# How fast does a charge settle?

In a model molecule, two electrons give two sites the charges $-q$ and $+q$. Repulsion between the electrons makes their energies depend on $q$, which itself depends on those energies. So we put in a guess, calculate the charge returned, and put that in next. The solvent is modelled as a potential difference proportional to $q$.

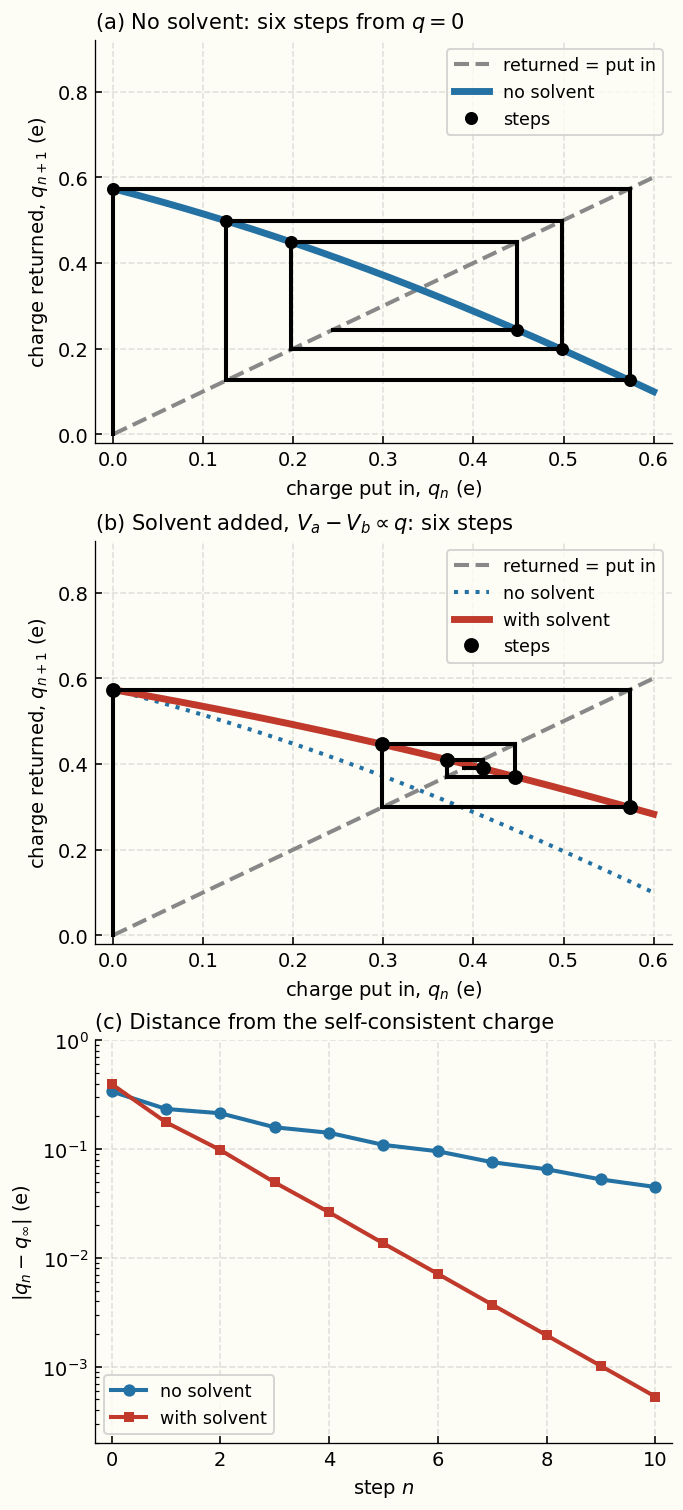

## Exercise

1. In (a), where is the path heading, and why does $q_n$ alternate between too small and too large?
2. In (b), estimate the red curve's slope near its crossing with the dashed line.
3. Use this slope to predict how many steps reduce the error tenfold. Check in (c).
4. Why does solvent change the pace?

## Solution

1. Towards the blue–dashed crossing, where the charge returned equals the charge put in. The blue curve falls, so too large a guess returns too small a charge, and vice versa.

2. Between $q_n=0.3$ and $0.5$, red falls from about 0.445 to 0.34:
$$\frac{0.34-0.445}{0.2}\approx-0.52$$

3. Near the crossing, each step multiplies the error by about $-0.52$. Its size falls tenfold after
$$n=\frac{\ln 0.1}{\ln 0.52}\approx3.5$$
steps, matching red's descent from $10^{-2}$ to $10^{-3}$.

4. Solvent favours charge separation, partly cancelling the repulsion that opposes it. The curve flattens, so errors shrink faster.